Zero-field splitting of a ³Σ⁻ state by spin–orbit coupling to ¹Σ⁺

Two electrons in a degenerate pair of π orbitals form a ³Σ⁻ term whose three spin components are degenerate under a spin-free Hamiltonian. The problems below derive the splitting that spin–orbit coupling produces among these components and evaluate it for a model of BiH. They rest on three premises.

(i) The two nuclei are fixed on the z axis, and there is no external field.

(ii) All electrons but two form frozen closed shells. The remaining two occupy one pair of π orbitals, which is the same in all states, and the Hamiltonian is diagonalised within this configuration π².

(iii) The Hamiltonian consists of a spin-free one-electron part with the symmetry of the molecule, the repulsion v = e²/(4πε₀r₁₂), and a spin–orbit operator ξ(r) l·s for each electron. Here r is the distance from the heavier nucleus and ξ(r) > 0. No spin–spin interaction is included.

Angular momenta are in units of ħ, and numerical energies are quoted as wavenumbers E/(hc). In cylindrical coordinates (ρ, φ, z) the normalised orbitals are

π₊ = f(ρ, z) exp(iφ),  π₋ = f(ρ, z) exp(−iφ),

with f real, so that l_z has the eigenvalues m = ±1. The spin functions α and β have s_z = +1/2 and −1/2. In a product such as π₊π₋ or αβ the first factor belongs to electron 1. The projections of the total orbital and spin angular momenta are Λ and M_S, and Ω = Λ + M_S. Levels are labelled by |Ω|.

Problem 1. The states of π² and their symmetry

Construct the antisymmetric states of π². Find Ω for each, and find how those with Ω = 0 behave under a reflection in the xz plane that acts on both space and spin. Which states can the full Hamiltonian mix?

Solution. Two electrons in four spin orbitals give six states. The spatial functions π₊π₊ and π₋π₋ have Λ = ±2 and are symmetric under exchange of the electrons. For Λ = 0 there are a symmetric and an antisymmetric combination,

Φ₊ = (π₊π₋ + π₋π₊)/√2,  Φ₋ = (π₊π₋ − π₋π₊)/√2.

The symmetric spin functions are αα, ββ and χ_t = (αβ + βα)/√2, which form the triplet. The antisymmetric one is the singlet χ_s = (αβ − βα)/√2. The Pauli principle pairs a symmetric factor with an antisymmetric one:

³Σ⁻, Ω = ±1:  T₊₁ = Φ₋αα,  T₋₁ = Φ₋ββ
³Σ⁻, Ω = 0:  T₀ = Φ₋χ_t
¹Δ, Ω = ±2:  π₊π₊χ_s,  π₋π₋χ_s
¹Σ⁺, Ω = 0:  S₀ = Φ₊χ_s

The reflection sends φ to −φ and so interchanges π₊ and π₋. Hence Φ₊ is even and Φ₋ is odd, which is the meaning of the superscripts in Σ⁺ and Σ⁻.

A reflection in the xz plane is an inversion, which leaves spin unchanged, followed by a half turn about y, which sends α to β and β to −α. Under this substitution χ_s keeps its sign and χ_t changes sign. In T₀ the two sign changes cancel, and in S₀ there is none. Both states therefore have the symmetry 0⁺, although their spatial factors have opposite reflection parity.

The Hamiltonian is invariant under rotation of space and spin about z, so it conserves Ω. Each of the values Ω = ±1 and ±2 occurs once, so these four states are eigenstates as they stand. The reflection interchanges Ω and −Ω, which makes each pair degenerate. The only states that can mix are T₀ and S₀.

Problem 2. The electrostatic separation D

Find the energies of the three terms without spin–orbit coupling. Express them through the exchange integral of the real orbitals π_x = √2 f cos φ and π_y = √2 f sin φ,

K = ∬ π_x(1)π_y(1) v π_x(2)π_y(2) dτ₁dτ₂.

Solution. The spin-free one-electron energy is the same in all six states and can be dropped. Since π₊ and π₋ have the same density f², there is a single Coulomb integral,

J = ∬ f²(1) f²(2) v dτ₁dτ₂.

The exchange integral of the complex orbitals is

K′ = ⟨π₊π₋|v|π₋π₊⟩ = ∬ f²(1) f²(2) cos[2(φ₁ − φ₂)] v dτ₁dτ₂.

The imaginary part has dropped out because v depends on the azimuths through φ₁ − φ₂ and is even in this difference. Taking expectation values with the spatial functions of Problem 1 gives J − K′ for Φ₋, J for π₊π₊ and π₋π₋, and J + K′ for Φ₊.

To relate K′ to K, note that π_xπ_y = f² sin 2φ and that

sin 2φ₁ sin 2φ₂ = ½ cos[2(φ₁ − φ₂)] − ½ cos[2(φ₁ + φ₂)].

The last term integrates to zero when both azimuths are advanced together at fixed difference. Thus K′ = 2·K. With the triplet as the zero of energy from here on,

E(³Σ⁻) = 0,  E(¹Δ) = 2·K,  E(¹Σ⁺) = D = 4·K.  (1)

In terms of the complex-orbital integral the same separation is D = 2·K′. The integral K is the Coulomb interaction of the real distribution π_xπ_y with itself. In Fourier space it is the integral of a squared modulus times a positive kernel proportional to 1/k², so K > 0. The triplet is the lowest term, and ¹Δ lies midway between ³Σ⁻ and ¹Σ⁺.

Problem 3. The spin–orbit matrix

Reduce the spin–orbit operator to the π shell and find its action on all six states.

Solution. Write

l·s = l_z s_z + ½(l₊s₋ + l₋s₊).

The ladder operators l₊ and l₋ change m by one unit, and ξ(r) does not change it. The orbitals of the shell differ in m by 0 or 2, so the ladder terms have no matrix elements within it. What remains is

H_SO = a(l_z1 s_z1 + l_z2 s_z2),  a = ∫ f² ξ(r) dτ > 0.  (2)

If the π orbitals are pure p orbitals of the heavier atom, a is the radial average of ξ, which is the spin–orbit constant ζ of that p shell.

Now rearrange Eq. (2) into sums and differences:

H_SO = (a/2)[(l_z1 + l_z2)(s_z1 + s_z2) + (l_z1 − l_z2)(s_z1 − s_z2)].

The first product equals ΛM_S. It vanishes for all six states, because the triplet has Λ = 0 and the singlets have M_S = 0. In the second product, the orbital factor gives zero on π₊π₊ and π₋π₋, and the spin factor gives zero on αα and ββ. The states with Ω = ±1 and ±2 are therefore not shifted.

For the other two states we need

(l_z1 − l_z2)Φ₋ = 2Φ₊,  (l_z1 − l_z2)Φ₊ = 2Φ₋,
(s_z1 − s_z2)χ_t = χ_s,  (s_z1 − s_z2)χ_s = χ_t.

Multiplying the orbital and spin results gives

H_SO T₀ = aS₀,  H_SO S₀ = aT₀.  (3)

All diagonal elements vanish, so there is no splitting of first order in a. The whole effect of spin–orbit coupling within π² is the matrix element a between the two 0⁺ states.

Problem 4. The splitting at any coupling strength

Diagonalise the 0⁺ block. Find the distance δ by which the lowest level lies below the Ω = ±1 pair, and the singlet weight of that level.

Solution. By Eqs. (1) and (3), the matrix in the basis (T₀, S₀) has the diagonal elements 0 and D and the off-diagonal element a. Its secular equation is

E(E − D) − a² = 0,

with the roots

E = D/2 ± W,  W = √(D²/4 + a²).  (4)

Since W > D/2, the lower root is negative. The Ω = ±1 pair stays at zero, so the zero-field splitting is

δ = √(D²/4 + a²) − D/2,  with D = 4·K.  (5)

Putting E = −δ into the secular equation gives an equivalent form,

δ(δ + D) = a².  (6)

In ascending order the levels are 0⁺ at −δ, |Ω| = 1 at 0, |Ω| = 2 at D/2, and a second 0⁺ at D + δ. This order holds for all positive a and D.

Write the lower 0⁺ state as

Ψ = cos θ T₀ − sin θ S₀.  (7)

The first row of the eigenvalue equation reads −a sin θ = −δ cos θ, so tan θ = δ/a. Equation (6) shows that δ < a, and hence 0 < θ < π/4. It also gives a² − δ² = δD, from which

tan 2θ = 2a/D,  sin 2θ = a/W,  cos 2θ = D/(2·W).  (8)

The singlet weight is

w = sin²θ = ½[1 − D/(2·W)] = δ/(2δ + D),  (9)

which is less than 1/2. The upper 0⁺ state is the orthogonal combination sin θ T₀ + cos θ S₀.

Problem 5. The light-atom limit

Define the zero-field parameter λ of a triplet by the effective Hamiltonian

H_eff = (2/3)λ(3S_z² − S²),

and write λ_SO for its value under premise (iii). Find λ_SO for a ≪ D and the relative error of the leading term. Apply the result to a light-atom model with the assumed parameters a = 100 cm⁻¹ and K = 3000 cm⁻¹.

Solution. For a triplet S² = 2. The eigenvalues of H_eff are 2λ/3 for M_S = ±1 and −4λ/3 for M_S = 0, so the Ω = ±1 pair lies 2λ above the Ω = 0 level. Matching this interval to Eq. (5) gives 2λ_SO = δ, which is positive.

Write δ = (D/2)[√(1 + 4a²/D²) − 1] and use the binomial series. It converges for 2a < D and diverges for 2a > D. Its first terms are

δ = a²/D − a⁴/D³ + …,

so that

2λ_SO ≈ a²/D = a²/(4·K)  for a ≪ D.  (10)

This is the result of second-order perturbation theory, in which T₀ is lowered by the squared matrix element divided by its distance from S₀.

The error follows in closed form on dividing Eq. (6) by δD:

(a²/D)/δ = 1 + δ/D.  (11)

The second-order formula thus overestimates the splitting by the fraction δ/D. Equation (6) also reads a²/D² = (δ/D)(1 + δ/D), and the right side increases with δ/D. The relative error is therefore below a chosen tolerance ε when

a/D < √[ε(1 + ε)].

For ε = 0.01 this requires a/D < 0.1005.

The light-atom model has D = 12000 cm⁻¹ and a/D = 0.00833. Equation (10) gives 2λ_SO = 0.833 cm⁻¹, which exceeds the value from Eq. (5) by the fraction 6.9 × 10⁻⁵.

Problem 6. The case (c) limit

For a ≫ D the total spin no longer labels the 0⁺ states, as Eq. (9) shows, while Ω and the reflection parity still do. This is the Hund's case (c) limit of the model. Rewrite the problem in determinants of the one-electron eigenstates of H_SO, and find the limiting form of δ.

Solution. The operator a l_z s_z is diagonal in the four spin orbitals, which are labelled by ω = m + s_z. The pair π₊β and π₋α has |ω| = 1/2 and the energy −a/2. The pair π₊α and π₋β has |ω| = 3/2 and the energy +a/2. Call these the subshells π(1/2) and π(3/2).

Filling one subshell or the other gives two normalised Slater determinants with Ω = 0. Expanding them and comparing with the functions of Problem 1 gives

P = |π₊β π₋α| = (T₀ − S₀)/√2,
Q = |π₊α π₋β| = (T₀ + S₀)/√2.  (12)

In this basis the matrix elements of the Hamiltonian are

H_PP = D/2 − a,  H_QQ = D/2 + a,  H_PQ = −D/2.

The spin–orbit energy is now diagonal, and the electron repulsion supplies the coupling. The eigenvalues are again those of Eq. (4). For 2a > D, expanding W = a√(1 + D²/(4a²)) gives

δ = a − D/2 + D²/(8a) − ….  (13)

The first two truncations bracket the splitting. On one side W > a. On the other, the square of a + D²/(8a) exceeds W² by D⁴/(64a²). Therefore

a − D/2 < δ < a − D/2 + D²/(8a)  (14)

for all positive a and D.

As a/D grows without bound, δ/a tends to 1, θ tends to π/4, and Ψ tends to P. In this sense the splitting tends to a, the energy needed to move one electron from π(1/2) to π(3/2). At fixed D, however, the difference a − δ tends to D/2 = 2·K and not to zero.

The determinants account for this offset. The state T₊₁ = |π₊α π₋α| has one electron in each subshell, so its spin–orbit energy is zero, and as a pure triplet it has zero electrostatic energy on our scale. The determinant P has the spin–orbit energy −a, but it is half ¹Σ⁺ and so carries the electrostatic energy D/2. The interval between the two is a − D/2.

Problem 7. Populations and the response to the parameters

Find the populations of the two subshells in the state Ψ. Relate them and the singlet weight to the derivatives of δ, and find the local power law that connects δ with a.

Solution. Inverting Eq. (12) and inserting the result in Eq. (7) gives

Ψ = [(cos θ + sin θ)P + (cos θ − sin θ)Q]/√2.

The weights of P and Q are (1 + sin 2θ)/2 and (1 − sin 2θ)/2. Each determinant puts two electrons in its subshell, so with Eq. (8) the populations are

n(1/2) = 1 + a/W,  n(3/2) = 1 − a/W.  (15)

They go from one electron in each subshell at a = 0 to a filled π(1/2) subshell in the case (c) limit.

By the Hellmann–Feynman theorem, the derivative of the nondegenerate eigenvalue −δ with respect to a parameter is the expectation value of the derivative of the Hamiltonian. The derivative with respect to a has the expectation value [n(3/2) − n(1/2)]/2. Within the 0⁺ block, the derivative with respect to D is the projector on S₀. Hence

∂δ/∂a = a/W,  ∂δ/∂D = −w,

as direct differentiation of Eq. (5) confirms. Using a² = δ(δ + D), δ + D = W + D/2 and w = δ/(2·W), we obtain

∂ ln δ/∂ ln a = 1 + D/(2·W),  ∂ ln δ/∂ ln D = −D/(2·W).  (16)

The exponent of a falls steadily from 2 in the light-atom limit to 1 in the case (c) limit. The two exponents add up to 1, because scaling a and D by a common factor scales δ by that factor.

Problem 8. Parameters from level intervals

Suppose that δ and the interval G between the two 0⁺ levels are known. Find a and D, and predict the position of the |Ω| = 2 level. What value of a would be inferred from δ and D by using Eq. (10) instead?

Solution. Equation (4) gives G = 2·W = 2δ + D. Combining this with Eq. (6),

D = G − 2δ,  a = √[δ(G − δ)].  (17)

A pair of intervals is thus compatible with the premises if G > 2δ > 0.

The trace of the 0⁺ block is D for every a, so the mean energy of the two 0⁺ levels is D/2. By Eq. (1) this is the energy of ¹Δ. The |Ω| = 2 level therefore lies G/2 above the lowest level, midway between the 0⁺ levels, at any coupling strength. Three intervals depend on two parameters, and this midpoint rule is the relation left among them.

Equation (10) would give the apparent constant a_app = √(δD). By Eq. (6),

a_app/a = 1/√(1 + δ/D),  (18)

so the second-order analysis underestimates the coupling constant.

Problem 9. A model of BiH

Model BiH as a set of closed shells, including the σ bonding pair, with two further electrons in π orbitals taken to be pure 6p orbitals of bismuth. Assume the round parameters a = ζ = 9000 cm⁻¹ and K = 3000 cm⁻¹. All the numbers that follow belong to this model. Call its lowest two levels X₁ and X₂.

(a) Find the levels and the X₂–X₁ splitting.
(b) Describe X₁ in both bases.
(c) Compare the splitting with the limiting formulas.
(d) Find how the splitting responds to the parameters, and how large a must be, at this K, for it to exceed 1000 cm⁻¹.

Solution. (a) Equations (1) and (4) give D = 12000 cm⁻¹ and W = 10817 cm⁻¹. By Problem 4, X₁ has the symmetry 0⁺ and X₂ has |Ω| = 1. Measured from X₁, the levels are:

X₁ 0⁺, from ³Σ⁻, nondegenerate: 0
X₂ 1, from ³Σ⁻, doubly degenerate: δ = 4817 cm⁻¹
|Ω| = 2, from ¹Δ, doubly degenerate: δ + D/2 = 10817 cm⁻¹
upper 0⁺, from ¹Σ⁺, nondegenerate: 2δ + D = 21633 cm⁻¹

The zero-field parameter is λ_SO = δ/2 = 2408 cm⁻¹. The |Ω| = 2 level obeys the midpoint rule of Problem 8.

(b) Here tan 2θ = 2a/D = 1.50, so θ = 0.491 rad. By Eq. (9), X₁ is 77.7% ³Σ⁻ and 22.3% ¹Σ⁺, whereas X₂ is a pure triplet. In the determinant basis, P has the weight 91.6% in X₁, and Eq. (15) gives n(1/2) = 1.832 and n(3/2) = 0.168. The filled π(1/2) subshell thus has a larger weight in X₁ than the triplet function T₀ has.

(c) The light-atom formula gives a²/D = 6750 cm⁻¹, which is too large by 40.1%, in agreement with Eq. (11). Since 2a > D, the series that begins with this term diverges. Used in reverse on the model's δ and D, the same formula would return a_app = 7603 cm⁻¹, which is 15.5% below the value put in.

The leading case (c) estimate, δ ≈ a, is too large by a factor of 1.87. Including the electrostatic terms gives the bounds of Eq. (14),

3000 cm⁻¹ < δ < 5000 cm⁻¹.

The upper bound is the closest of these estimates and lies 3.8% above the value from Eq. (5).

Over what range of coupling is each limiting formula useful? The plot shows δ from Eq. (5) against a on logarithmic axes, at fixed D = 12000 cm⁻¹, together with the estimates a²/D and a and the upper bound of Eq. (14). The splitting follows a²/D for a ≪ D and approaches a only slowly at strong coupling, while the upper bound fails for small a but is already close at the model's value a = 9000 cm⁻¹.

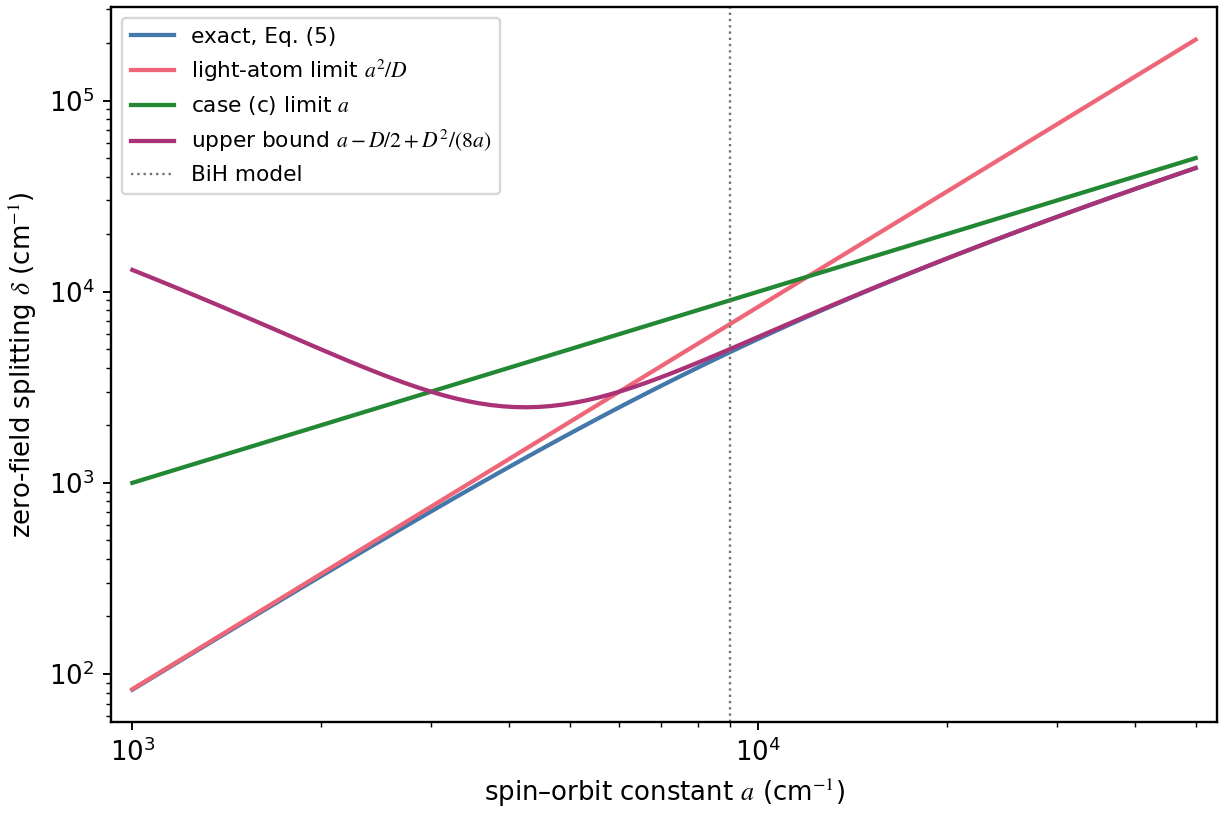

(d) By Eq. (16), the splitting varies locally as the power 1.55 of a and as the power −0.555 of D, or equally of K. The exponent of a lies between its light-atom value 2 and its case (c) value 1, so the model is in intermediate coupling.

Since δ increases with a, Eq. (6) gives the threshold directly: the splitting exceeds 1000 cm⁻¹ when a > 3606 cm⁻¹. The assumed coupling constant is more than twice this value. In the model of BiH, the single matrix element between the 0⁺ components of ³Σ⁻ and ¹Σ⁺ leaves X₂ 1 unshifted and pushes X₁ 0⁺ below it by 4817 cm⁻¹.